\paragraph{Warning: the first estimate below is wrong.}
It takes the error of a $\pi$ pulse to be the pulse time over $T_2^*$. The setting is a model $^{28}$Si/SiGe spin qubit with a given Ramsey $1/e$ time $T_2^*=20\,\mu\mathrm{s}$ and a given Rabi frequency $f_R=5\,\mathrm{MHz}$. We assume two levels and the rotating-wave approximation, so that in the frame of the drive
\begin{equation}\label{eq:ham}
H=\frac{\hbar}{2}\left(W\sigma_x+\delta\,\sigma_z\right),\qquad W=2\pi f_R .
\end{equation}
Here the $\sigma_i$ are Pauli matrices, and both $W$ and the detuning $\delta$ are angular frequencies. We assume that $\delta$ is constant within a shot and Gaussian from shot to shot, with zero mean and rms $s$, and that no other noise acts. The square pulse lasts $t_\pi=\pi/W=100\,\mathrm{ns}$. Its infidelity $r$ is one minus the squared overlap of the actual and ideal final states, averaged uniformly over pure initial states and then over $\delta$.

\paragraph{The wrong attempt.}
``The Ramsey contrast $C$ falls to $1/e$ in a time $T_2^*$, so coherence is lost at the rate $1/T_2^*$:
\begin{equation}\label{eq:fault}
C(t)=e^{-t/T_2^*}\qquad\text{(wrong)}.
\end{equation}
The gate error is the fraction lost during the pulse, $1-C(t_\pi)$, which to first order is
\begin{equation}\label{eq:wrong}
r_{\mathrm{wrong}}=\frac{t_\pi}{T_2^*}=0.00500\qquad\text{(wrong).''}
\end{equation}

\paragraph{The symptom: more error than the detuning can supply.}
View the spin from a frame that follows the ideal rotation. What remains of \eqref{eq:ham} turns the Bloch vector at the angular rate $|\delta|$ about a moving axis. The angle $\chi$ between the actual and ideal final Bloch vectors is therefore at most $|\delta|t_\pi$. Their states have squared overlap $\cos^2(\chi/2)$, and $\sin^2(\chi/2)\le\chi^2/4$, so
\begin{equation}\label{eq:ceiling}
r\le\frac{s^2t_\pi^2}{4}=\frac12\left(\frac{t_\pi}{T_2^*}\right)^2=1.25 \times 10^{-5},
\end{equation}
where $s=\sqrt2/T_2^*$, as the next comment derives. The estimate \eqref{eq:wrong} exceeds this ceiling by a factor of $400$. No constant prefactor can rescue it: a linear function of $t_\pi/T_2^*$ exceeds a quadratic one once the pulse is short enough.

\paragraph{The faulty line is \eqref{eq:fault}.}
An undriven spin gathers the phase $\delta t$, and the Gaussian average gives
\begin{equation}\label{eq:ramsey}
C(t)=\int_{-\infty}^{\infty}\frac{e^{-\delta^2/2s^2}}{\sqrt{2\pi}\,s}\cos(\delta t)\,d\delta=e^{-s^2t^2/2}.
\end{equation}
The condition $C(T_2^*)=1/e$ fixes $s=\sqrt2/T_2^*$, so $C(t)=e^{-(t/T_2^*)^2}$. This curve meets \eqref{eq:fault} at $t=0$ and at $t=T_2^*$, but it starts with zero slope: there is no initial loss rate to multiply by $t_\pi$. Independent phase increments would add their variances and give a variance linear in $t$. A static detuning repeats the same increment throughout the shot, which gives the variance $s^2t^2$.

\paragraph{The mended derivation: first the propagator.}
Put $x=\delta/W$ and $\theta=(\pi/2)\sqrt{1+x^2}$. Since $(\sigma_x+x\sigma_z)^2=1+x^2$, the pulse produces
\begin{equation}
U=e^{-iHt_\pi/\hbar}=\cos\theta-i\sin\theta\,\frac{\sigma_x+x\sigma_z}{\sqrt{1+x^2}} .
\end{equation}
The target is $U_0=-i\sigma_x$. With $\sigma_x\sigma_z=-i\sigma_y$, the error operator is $V=U_0^\dagger U=v_0-i\,\mathbf v\cdot\boldsymbol\sigma$, where
\begin{equation}\label{eq:v}
v_0=\frac{\sin\theta}{\sqrt{1+x^2}},\qquad \mathbf v=(-\cos\theta,\;xv_0,\;0),\qquad v_0^2+|\mathbf v|^2=1 .
\end{equation}

\paragraph{Where the $2/3$ comes from.}
An initial state with Bloch vector $\mathbf n$ has the squared overlap $|\langle V\rangle|^2=v_0^2+(\mathbf v\cdot\mathbf n)^2$. Over the sphere, $(\mathbf v\cdot\mathbf n)^2$ averages to $|\mathbf v|^2/3$. The infidelity at fixed detuning is thus
\begin{equation}\label{eq:fixed}
r_\delta=\frac23\left(1-v_0^2\right)=\frac23\,\frac{x^2+\cos^2\theta}{1+x^2}.
\end{equation}

\paragraph{Why the expansion may be averaged.}
The Gaussian includes large $|x|$, so we use bounds that hold for every $x$. From $|\cos\theta|\le\theta-\pi/2\le\pi x^2/4$ and $\pi^2/16<1$ follows $0\le\cos^2\theta\le x^4$. Together with $1/(1+x^2)\ge1-x^2$, this gives
\begin{equation}
\tfrac23\left(x^2-x^4\right)\le r_\delta\le\tfrac23x^2 .
\end{equation}
The Gaussian moments are $\langle x^2\rangle=s^2/W^2$ and $\langle x^4\rangle=3s^4/W^4$. Hence $r_2(1-3s^2/W^2)\le r\le r_2$, and for $s\ll W$
\begin{equation}\label{eq:result}
r\simeq r_2=\frac{2s^2}{3W^2}=\frac{4}{3W^2T_2^{*2}}=\frac{4}{3\pi^2}\left(\frac{t_\pi}{T_2^*}\right)^2 .
\end{equation}

\paragraph{Reading the prefactor.}
An idle spin has $v_0=\cos(\delta t/2)$, and hence the mean infidelity $[1-C(t)]/3\simeq(t/T_2^*)^2/3$. In the time $t_\pi$ it turns through the error angle $\pi x$ about $z$. By \eqref{eq:v}, the driven spin's error is, to first order in $x$, a rotation through $2x$ about $y$. The drive thus multiplies the idle infidelity by $(2/\pi)^2$. Equating the gate error with $1-C$ drops both this factor and the $1/3$.

\paragraph{The size of the mistake.}
For the model qubit, \eqref{eq:result} gives $r\simeq 3.38 \times 10^{-6}$, with a relative truncation error of at most $3s^2/W^2=1.5 \times 10^{-5}$. The wrong estimate is too large by the factor
\begin{equation}
\frac{r_{\mathrm{wrong}}}{r_2}=\frac{3\pi^2}{4}\,\frac{T_2^*}{t_\pi}=1480.
\end{equation}
The wrong power contributes $T_2^*/t_\pi=200$, and the missing prefactor contributes $3\pi^2/4=7.40$. Doubling $f_R$ quarters $r_2$, whereas \eqref{eq:wrong} predicts a halving. For a given target infidelity $r_t=0.0001$, the wrong line demands $f_R=1/(2T_2^*r_t)=250\,\mathrm{MHz}$. Since $r\le r_2$, the model meets that target already at $f_R=1/(\pi T_2^*\sqrt{3r_t})=0.919\,\mathrm{MHz}$.

The plot below shows the wrong estimate \eqref{eq:wrong}, the ceiling \eqref{eq:ceiling} and the mended result \eqref{eq:result} against $f_R$ on logarithmic axes, at fixed $T_2^*=20\,\mu\mathrm{s}$. The wrong line falls as $1/f_R$ and lies above the ceiling throughout, while the ceiling and $r_2$ both fall as $1/f_R^2$, so the mistake grows as the drive gets faster. The vertical lines mark where $r_2$ and $r_{\mathrm{wrong}}$ reach the target $r_t$, a factor of $272$ apart in Rabi frequency.

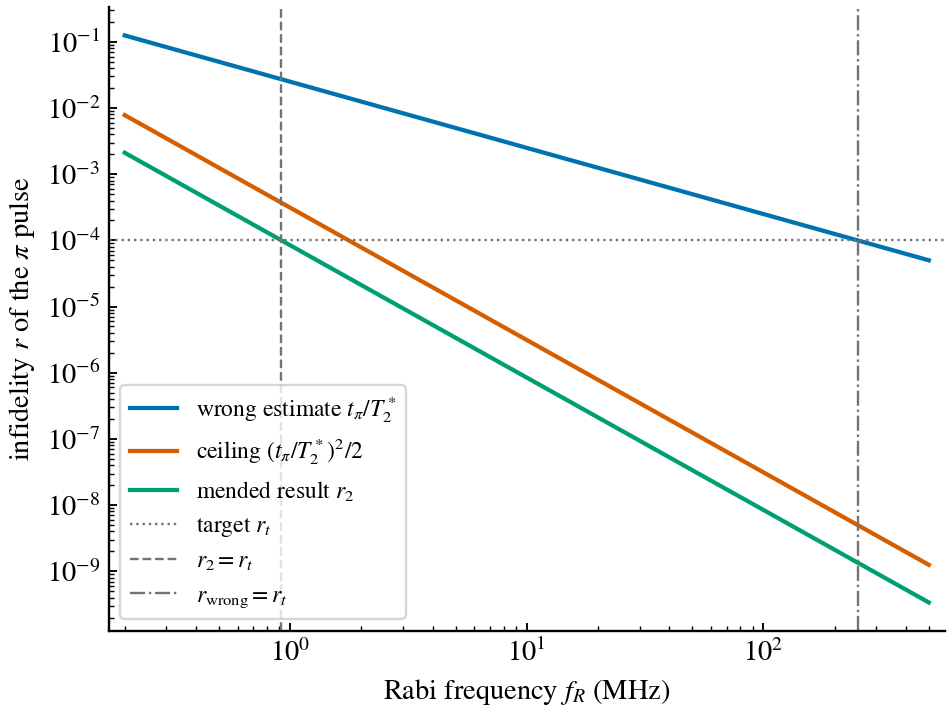

